# Limits and scaling of the tetrahedral net and the 6j symbol

## Conventions

Spins are in units of $\hbar$. A tetrahedron is drawn in the plane without crossings, and its edge $e$ carries the spin $j_e$ as $2j_e$ parallel strands. The four vertices (triads) and the three quadrilaterals have the spin sums

$$a_1=j_1+j_2+j_3,\quad a_2=j_1+j_5+j_6,\quad a_3=j_2+j_4+j_6,\quad a_4=j_3+j_4+j_5,$$

$$b_1=j_1+j_2+j_4+j_5,\quad b_2=j_2+j_3+j_5+j_6,\quad b_3=j_1+j_3+j_4+j_6.$$

Each triad obeys the triangle inequalities and has an integer sum. At a vertex the strands pass from edge to edge without crossing, so the corner between edges 4 and 5 holds $j_4+j_5-j_3=b_1-a_1$ strands. The twelve corner numbers are the twelve differences $b_m-a_i$. We write

$$\mathcal I!=\prod_{i,m}(b_m-a_i)!,\qquad \mathcal E!=\prod_e(2j_e)!,\qquad N^{\underline s}=N(N-1)\cdots(N-s+1).$$

Each edge carries an antisymmetriser: the sum over permutations of its strands, with their signs, divided by $(2j_e)!$. Each closed loop counts $N$. The value $\mathrm{Tet}(N)$ of the net is therefore a polynomial in $N$.

## Problem 1. Evaluate the net and obtain the Racah formula

**Counting.** For a positive integer $N$, the loop factor is a sum over $N$ colours. An antisymmetriser vanishes if a colour occurs twice on its edge, so each colour in use runs along vertex-disjoint cycles. Four vertices cannot hold two disjoint cycles. Each colour thus follows one of the four triangles or one of the three quadrilaterals.

The sign of a colouring is $-1$ to the number of strand crossings. Crossings occur between different colours, and two closed curves in the plane cross an even number of times. Every colouring counts $+1$.

Let $s$ colours be in use. Of these, $a_i$ pass through vertex $i$, so $s-a_i$ follow the triangle that avoids it. The corner with $b_m-a_i$ strands lies on this triangle and on quadrilateral $m$, which leaves $b_m-s$ colours for that quadrilateral. Since $\sum a_i=\sum b_m$, the seven numbers add up to $s$.

The colours can be assigned to the cycles in $N^{\underline s}/D_s$ ways, with $D_s$ as defined below, and ordered within the corners in $\mathcal I!$ ways. The antisymmetrisers supply $1/\mathcal E!$. Hence

$$\mathrm{Tet}(N)=\frac{\mathcal I!}{\mathcal E!}\sum_s\frac{N^{\underline s}}{D_s},\qquad D_s=\prod_{i=1}^4(s-a_i)!\prod_{m=1}^3(b_m-s)!,\tag{1}$$

where $\max a_i\le s\le\min b_m$. Both sides are polynomials that agree at all positive integers, so (1) holds for every $N$.

The theta net joins two copies of a triad. With corner numbers $n_1,n_2,n_3$ and $a=n_1+n_2+n_3$, it has three cycles and six corners, and the same count gives

$$\Theta(N)=N^{\underline a}\,\frac{n_1!\,n_2!\,n_3!}{(2j_1)!\,(2j_2)!\,(2j_3)!}.\tag{2}$$

**Continuation.** By Penrose's binor theorem, at $N=-2$ the antisymmetriser on $2j$ strands represents the projector onto spin $j$, and a planar net is a contraction of SU(2) invariant tensors. There $N^{\underline s}=(-1)^s(s+1)!$, so

$$\mathrm{Tet}(-2)=\frac{\mathcal I!}{\mathcal E!}\sum_s\frac{(-1)^s(s+1)!}{D_s}.$$

Define $\Delta_i^2=n_1!\,n_2!\,n_3!/(a_i+1)!$ for triad $i$, with $\Delta_i>0$. Each edge belongs to two triads, so (2) gives $\prod_i|\Theta_i(-2)|=(\mathcal I!/\mathcal E!)^2/\prod_i\Delta_i^2$. The factor $\mathcal I!/\mathcal E!$ cancels in the quotient

$$\frac{\mathrm{Tet}(-2)}{\sqrt{|\Theta_1\Theta_2\Theta_3\Theta_4|}}=\Delta_1\Delta_2\Delta_3\Delta_4\sum_s\frac{(-1)^s(s+1)!}{D_s}=\begin{Bmatrix}j_1&j_2&j_3\\j_4&j_5&j_6\end{Bmatrix}.\tag{3}$$

This is Racah's formula for the Wigner 6j symbol. The modulus is needed because the product of the theta values has the sign $(-1)^{2\sum j_e}$.

**All spins equal to 2.** Here $a_i=6$, $b_m=8$ and $\mathcal I!/\mathcal E!=(2!)^{12}/(4!)^6=6^{-6}$. Equations (1) and (2) become

$$\mathrm{Tet}(N)=\frac1{6^6}\left(\frac{N^{\underline6}}{8}+N^{\underline7}+\frac{N^{\underline8}}{16}\right)=\frac{N^{\underline6}\,(N^2+3N-52)}{16\cdot6^6},\qquad\Theta(N)=\frac{N^{\underline6}}{12^3}.\tag{4}$$

At $N=-2$ the three terms in the bracket are 630, -40320 and 22680. The net has the value −0.3646, and each theta net has the value 2.917. The symbol is $\mathrm{Tet}/\Theta^2=-3/70$, or −0.04286.

## Problem 2. Find the dimensions and the natural size of the symbol

The strand numbers and $N$ are pure numbers, so the net and the symbol are dimensionless. The remaining freedom of scale lies in the normalisation of the vertices. Multiplying vertex $i$ by $c_i>0$ multiplies the net by $c_1c_2c_3c_4$ and $\Theta_i$ by $c_i^2$. A quotient $\mathrm{Tet}/\prod_i|\Theta_i|^p$ is independent of all $c_i$ when $p=1/2$, which fixes the square root in (3).

Multiplied by $\sqrt{(2j_3+1)(2j_6+1)}$, the symbol is, up to a sign, the overlap of two normalised coupling schemes. These overlaps form an orthogonal matrix in $j_3$ and $j_6$. Take four spins equal to $j$, put $j_3=L$ and $j_6=k$ with integers $0\le L,k\le2j$, and write $q=2j+1$. Then

$$\sum_{L=0}^{2j}(2L+1)\begin{Bmatrix}j&j&L\\j&j&k\end{Bmatrix}^2=\frac1{2k+1}.$$

The weights $2L+1$ add up to $q^2$, so the weighted root mean square of the symbol is

$$\sigma=\frac1{q\sqrt{2k+1}}.\tag{5}$$

It scales as $j^{-1}$ at fixed $k$ and as $j^{-3/2}$ when $k$ grows in proportion to $j$. For $j=k=2$ it is 0.0894, and the modulus of the symbol with $L=2$ is 0.48 of this value.

## Problem 3. Find the limits of small and large colour number

Keep the spins fixed, not all zero, and call the terms of (1) $U_s=N^{\underline s}/D_s$. Neighbouring terms have the ratio

$$\frac{U_{s+1}}{U_s}=(N-s)\,\frac{\prod_m(b_m-s)}{\prod_i(s+1-a_i)}.\tag{6}$$

**Small $N$.** Every term contains the factor $N^{\underline a}$ with $a=\max a_i$. The net vanishes at $N=0,1,\dots,a-1$, where there are too few colours for the fullest vertex. Near zero,

$$N^{\underline s}=(-1)^{s-1}(s-1)!\,N\left[1-H_{s-1}N+O(N^2)\right],\qquad H_n=\sum_{r=1}^n\frac1r.$$

Applied to (4), this gives

$$\mathrm{Tet}(N)=AN\left[1-BN+O(N^2)\right],\qquad A=\frac{5!\cdot52}{16\cdot6^6},\qquad B=H_5+\frac3{52}.$$

The values are $A=$ 0.00836 and $B=$ 2.34. The correction equals the leading term at $|N|=1/B=$ 0.427.

**Large $N$.** The term with $s=b=\min b_m$ has the highest degree. Two corrections of relative order $1/N$ arise. The falling factorial is $N^b[1-b(b-1)/(2N)+\dots]$, and by (6) the next term is $U_{b-1}=U_b\,(\mu/N+\dots)$ with $\mu=\prod_i(b-a_i)/\prod_m(b_m-b+1)$. Thus

$$\mathrm{Tet}(N)=\frac{\mathcal I!}{\mathcal E!}\,\frac{N^b}{D_b}\left[1+\frac{\mu-b(b-1)/2}{N}+O(N^{-2})\right].$$

For all spins equal to 2, $b=8$ and $\mu=16$, and the bracket is $1-12/N+\dots$

**Crossovers.** Equation (6) gives $U_7/U_6=8(N-6)$ and $U_8/U_7=(N-7)/16$. At $N=6$ the term $U_6$ stands alone. From $N=7$ the term $U_7$ is the largest, until $U_8$ overtakes it at $N=$ 23.

The spin value $N=-2$ has $1/B<|N|<12$ and lies in neither limiting regime. Both ratios are negative there, so the terms alternate. The sum of their moduli is 3.74 times the modulus of their sum.

## Problem 4. Find the limits in which one or two edges are small

Define the scaled symbol

$$W_k(L)=(-1)^{2j+L+k}\,q\begin{Bmatrix}j&j&L\\j&j&k\end{Bmatrix}.$$

The triad sums are $2j+L$ and $2j+k$, each twice. The quadrilateral sums are $4j$ and, twice, $2j+k+L$. Hence $W_k(L)$ is symmetric in $k$ and $L$. Put $s=2j+L+t$ in (3) and combine the factorials with those of the $\Delta_i$:

$$W_k(L)=\frac{\displaystyle\sum_{t=0}^k(-1)^{k-t}\binom kt^2\left(L^{\underline{k-t}}\right)^2\prod_{r=1}^t\left[q^2-(L+r)^2\right]}{\displaystyle\prod_{r=1}^k(q^2-r^2)}.\tag{7}$$

Terms outside the range of (3) vanish through a zero factor.

**Both $k$ and $L$ fixed, $j$ large.** The term $t=k$ contributes $1-[kL^2+k(k+1)L]/q^2$, the term $t=k-1$ contributes $-k^2L^2/q^2$, and the rest is $O(q^{-4})$. Therefore

$$W_k(L)=1-\frac{k(k+1)L(L+1)}{q^2}+O(q^{-4}).\tag{8}$$

The correction reaches unity at $q^2=k(k+1)L(L+1)$. For $k=L=2$ this is $q=6$, or $j=5/2$. At $j=2$ the correction has the size 1.44 and exceeds the leading term.

**$k$ fixed, $L$ and $j$ large together.** Hold $u=L^2/q^2$ fixed. The highest powers in (7) give

$$W_k\to\sum_{t=0}^k\binom kt^2(-u)^{k-t}(1-u)^t=P_k(1-2u),$$

where $P_k$ is the Legendre polynomial. To find the corrections, introduce

$$\Lambda=j(j+1),\qquad x=1-\frac{L(L+1)}{2\Lambda}.$$

The variable $x$ tends to $1-2u$. It is the cosine of the apex angle of a triangle with sides $\sqrt\Lambda$, $\sqrt\Lambda$ and $\sqrt{L(L+1)}$. With $q^2=4\Lambda+1$, equation (7) gives, without approximation,

$$W_0=1,\qquad W_1=x,\qquad W_2=P_2(x)+\frac{3\,[P_2(x)-x]}{4\Lambda-3}.\tag{9}$$

At fixed $x$ the correction to $W_2$ is of order $j^{-2}$. For $L=j$ we have $x=1/2$ and $P_2=-1/8$, so

$$W_2=-\frac18\left(1+\frac{15}{4\Lambda-3}\right).$$

The two terms are equal at $\Lambda=9/2$, that is, at $j=$ 1.68 if $j$ is treated as continuous. At $j=2$ the correction is $5/7$ of the leading term, and $W_2=-3/14$. Division by $q=5$ reproduces the result of Problem 1.

**The largest $L$.** At $L=2j$ the factor $q^2-(L+1)^2$ vanishes, which leaves the term $t=0$:

$$W_k(2j)=(-1)^k\prod_{r=1}^k\frac{q-r}{q+r}.$$

Each factor has the logarithm $-2\,\mathrm{artanh}(r/q)$, with $r<q$. Expanding and summing over $r$ gives

$$\ln|W_k(2j)|=-\frac{k(k+1)}q-\frac{k^2(k+1)^2}{6q^3}+O\!\left(\frac{k^6}{q^5}\right).\tag{10}$$

The modulus stays near the Legendre value $|P_k(-1)|=1$ for $k(k+1)\ll q$ and is exponentially small for $k(k+1)\gg q$. The crossover scales as $\sqrt q$, and for $q=5$ it lies at $k=$ 1.79. For $j=k=2$, one term of (10) gives 0.301 and two terms give 0.287, against the value 0.286 of the product.

## Problem 5. Find the limit in which all six spins are equal and large

Let all spins equal an integer $j$, and put $\lambda=j+1/2$ and $s=3j+t$. Equation (3) reads

$$S_j=(-1)^j\sum_{t=0}^j(-1)^t\,T(t),\qquad T(t)=\frac{(j!)^6}{[(3j+1)!]^2}\,\frac{(3j+t+1)!}{(t!)^4\,[(j-t)!]^3}.\tag{11}$$

At the small end, $S_0=1$ and $S_1=1/6$.

**Scaling form of the terms.** Continue $T$ with gamma functions and set $t=\lambda y$. Stirling's series gives

$$\ln\Gamma(z+\tfrac12)=z\ln z-z+\tfrac12\ln2\pi-\frac1{24z}+\dots,$$

$$\ln\Gamma(z+1)=(z+\tfrac12)\ln z-z+\tfrac12\ln2\pi+\frac1{12z}+\dots$$

The second form applies to $t!$. The first applies to the other factorials, with $z=\lambda$, $3\lambda$, $\lambda(3+y)$ and $\lambda(1-y)$. The terms in $\lambda\ln\lambda$ cancel, leaving

$$T=\frac{e^{\lambda f(y)}}{2\pi\lambda^2y^2}\left[1+\frac{c(y)}\lambda+O(\lambda^{-2})\right],$$

$$f=(3+y)\ln(3+y)-4y\ln y-3(1-y)\ln(1-y)-6\ln3,$$

$$c=-\frac29-\frac1{24(3+y)}-\frac1{3y}+\frac1{8(1-y)}.$$

**Saddle point.** By the residue theorem, the alternating sum is the integral of $T(t)/(2i\sin\pi t)$ anticlockwise around the poles $t=0,\dots,j$. The lower half of the contour gives the complex conjugate of the upper half, so

$$S_j=2(-1)^j\,\mathrm{Re}\int\frac{T(t)\,e^{i\pi t}}{1-e^{2\pi it}}\,dt,$$

taken from left to right above the poles. At fixed $\mathrm{Im}\,y>0$ the denominator tends to 1 exponentially in $\lambda$. The exponent is then $\lambda g$ with $g=f+i\pi y$.

The condition $g'=0$ requires $(3+y)(1-y)^3=-y^4$. The quartic and cubic terms cancel, which leaves $6y^2-8y+3=0$, with the upper root

$$y_0=\frac{4+i\sqrt2}6.$$

Lead the contour along the broken line from $0$ through $y_0$ to $1$, passing to the left of the pole at the origin. On this line $\mathrm{Re}\,g$ peaks at $y_0$. The ends are exponentially small, because $f(0)=-3\ln3$ and $f(1)=4\ln4-6\ln3$ are negative.

Let $\varphi=\arccos(-1/3)$, the exterior dihedral angle of the regular tetrahedron, and let $f_n$ be the $n$th derivative of $f$ at $y_0$. Then

$$g(y_0)=3\ln\frac{3+y_0}{9(1-y_0)}=3\ln\frac{7+4\sqrt2\,i}9=3i(2\varphi-\pi),$$

$$f_2=\frac1{3+y_0}-\frac3{1-y_0}-\frac4{y_0},\qquad-f_2\,y_0^4=2\sqrt2\,i.$$

The Gaussian integral equals $e^{\lambda g(y_0)}/\sqrt{2\pi\lambda^3(-f_2y_0^4)}$, with the principal root. Since $e^{\lambda g(y_0)}=i(-1)^je^{6i\lambda\varphi}$, the leading term is

$$S_j\simeq\frac{\cos\Phi}{\sqrt{\sqrt2\,\pi\lambda^3}},\qquad\Phi=6\lambda\varphi+\frac\pi4.\tag{12}$$

The regular tetrahedron of edge $\lambda$ has the volume $V=\lambda^3/(6\sqrt2)$, so the envelope is $(12\pi V)^{-1/2}$. This is the Ponzano–Regge form, and its power $\lambda^{-3/2}$ agrees with (5).

The plot below compares the exact sum (11), for six equal integer spins, with the leading term (12) and its envelope. The curve is drawn with the phase $\Phi-4\pi j$, which leaves the values at integer $j$ unchanged and removes the fast oscillation between them. The exact values oscillate inside the envelope with a period of about 5.7 in $j$, and the leading term follows them closely from $j=1$ on.

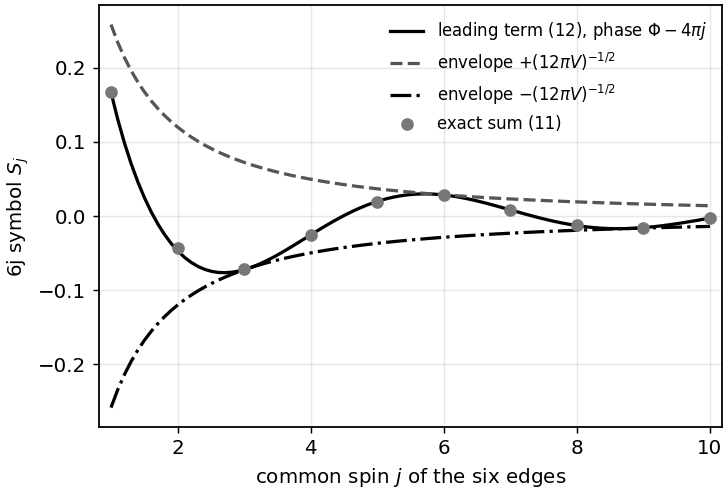

**Leading correction.** Expand $y^{-2}$ to second order and $g$ to fourth order in $\eta=y-y_0$. The Gaussian moments are $\langle\eta^2\rangle=-1/(\lambda f_2)$, $\langle\eta^4\rangle=3\langle\eta^2\rangle^2$ and $\langle\eta^6\rangle=15\langle\eta^2\rangle^3$. They multiply the saddle contribution by $1+\delta/\lambda$, where

$$\delta=c(y_0)-\frac3{y_0^2f_2}-\frac{f_3}{y_0f_2^2}+\frac{f_4}{8f_2^2}-\frac{5f_3^2}{24f_2^3}.$$

The first term has the real part -0.4280 and the imaginary part 0.3346. The other four together have the real part 0.4280 and the imaginary part -0.2585. The real parts cancel, and $\delta=i\kappa$ with $\kappa=31\sqrt2/576$, or 0.0761. The first correction is thus a shift of phase:

$$S_j=\frac{\cos(\Phi+\kappa/\lambda)+O(\lambda^{-2})}{\sqrt{\sqrt2\,\pi\lambda^3}}.\tag{13}$$

| $j$ | Sum (11) | Leading term (12) | Corrected form (13) |
|---|---|---|---|
| 0 | 1.00000 | 1.30527 | 1.24297 |
| 1 | 0.16667 | 0.16683 | 0.17661 |
| 2 | -0.04286 | -0.04676 | -0.04338 |
| 3 | -0.07143 | -0.07229 | -0.07216 |
| 4 | -0.02592 | -0.02539 | -0.02611 |
| 10 | -0.00292 | -0.00282 | -0.00292 |

**Crossovers.** The phase shift is at most $2\kappa=$ 0.152 rad, its value at $j=0$. To first order it changes the symbol by the fraction $-(\kappa/\lambda)\tan\Phi$. It therefore competes with the leading term near the zeros of the cosine, where $|\cot\Phi|\lesssim\kappa/\lambda$. At $j=2$ the fraction is −0.072.

A second crossover concerns cancellation. On $0<y<1$ we have $f''<0$, and $f$ has a single maximum, where $(3+y)(1-y)^3=y^4$. It lies at $y_*=$ 0.641, with $f_*=f(y_*)=$ 0.357. Laplace's method gives

$$\sum_tT(t)\simeq\frac{e^{\lambda f_*}}{\sqrt{2\pi\lambda^3\,|f''(y_*)|\,y_*^4}}.$$

The sum of the moduli outgrows the envelope of the alternating sum in proportion to $e^{\lambda f_*}$. The exponent reaches unity at $\lambda=1/f_*=$ 2.80. The case $j=2$, with $\lambda=5/2$, lies below this crossover.

## Problem 6. Apply the results to the d-shell terms of V³⁺

Model the ion as two equivalent d electrons with a common radial function, in $LS$ coupling, with their Coulomb repulsion taken to first order. The model has no spin–orbit coupling and no ligand field. Antisymmetry requires $L+S$ to be even, which allows $^1S$, $^3P$, $^1D$, $^3F$ and $^1G$.

The multipole expansion of the repulsion defines the Slater integrals

$$F^{(k)}=\frac{e^2}{4\pi\varepsilon_0}\left\langle\frac{r_<^k}{r_>^{k+1}}\right\rangle,$$

where $r_<$ and $r_>$ are the smaller and the larger of the two radii. The theorem for the scalar product of tensor operators, applied to $C^{(k)}=\sqrt{4\pi/(2k+1)}\,Y_k$, gives

$$E(L)=F^{(0)}+\sum_{k=2,4}(-1)^L\langle2\|C^{(k)}\|2\rangle^2\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix}F^{(k)}.$$

For both ranks,

$$\langle2\|C^{(k)}\|2\rangle^2=25\begin{pmatrix}2&k&2\\0&0&0\end{pmatrix}^2=\frac{10}7,$$

so that

$$E(L)=F^{(0)}+\frac27\left[W_2(L)\,F^{(2)}+W_4(L)\,F^{(4)}\right].\tag{14}$$

The symbol with six spins equal to 2 fixes the coefficient of $F^{(2)}$ in the $^1D$ term: $(10/7)(-3/70)=-3/49$.

**Scaling.** The Slater integrals carry the dimension of energy. Stretching the radial function by a factor $R$ divides each of them by $R$. Ratios of term separations depend on the single number $\rho=F^{(4)}/F^{(2)}$, which the stretching leaves unchanged. Because $r_</r_>\le1$, it lies between 0 and 1.

Take the assumed model values $F^{(2)}=$ 10 eV and $F^{(4)}=$ 6 eV, for which $\rho=$ 0.60. Equations (7) and (14) give these energies of the model:

| Term | $L$ | $W_2$ | $W_4$ | Energy above $^3F$ (eV) |
|---|---|---|---|---|
| $^3F$ | 3 | -0.5714 | -0.0714 | 0 |
| $^1D$ | 2 | -0.2143 | 0.2857 | 1.63 |
| $^3P$ | 1 | 0.5000 | -0.6667 | 2.04 |
| $^1G$ | 4 | 0.2857 | 0.0079 | 2.59 |
| $^1S$ | 0 | 1 | 1 | 6.33 |

**Crossover in $\rho$.** The separations are linear in $\rho$:

$$E(^1D)-E(^3F)=\frac5{49}F^{(2)}(1+\rho),\qquad E(^3P)-E(^3F)=\frac{15}{49}F^{(2)}\left(1-\frac{5\rho}9\right).$$

Their ratio rises from $1/3$ at $\rho\to0$ to $3/2$ at $\rho\to1$. The two terms cross at $\rho=3/4$, and $^1D$ lies below $^3P$ for smaller $\rho$.

**The limits compared.** The quadrupole contribution to $E(^1D)$ is $(10/7)F^{(2)}$ times the symbol. Each regime gives its own estimate:

| Evaluation | Symbol | Contribution (eV) |
|---|---|---|
| Two small edges, (8) | −0.0880 | −1.26 |
| One small edge, $P_2(x)$ in (9) | −0.0250 | −0.357 |
| Six large edges, (12) | −0.0468 | −0.668 |
| Six large edges, (13) | −0.0434 | −0.620 |
| Racah formula, (3) | −0.0429 | −0.612 |

The expansion in six large edges comes closest at $j=2$. Its error is 9.1 % at leading order and 1.2 % with the phase correction.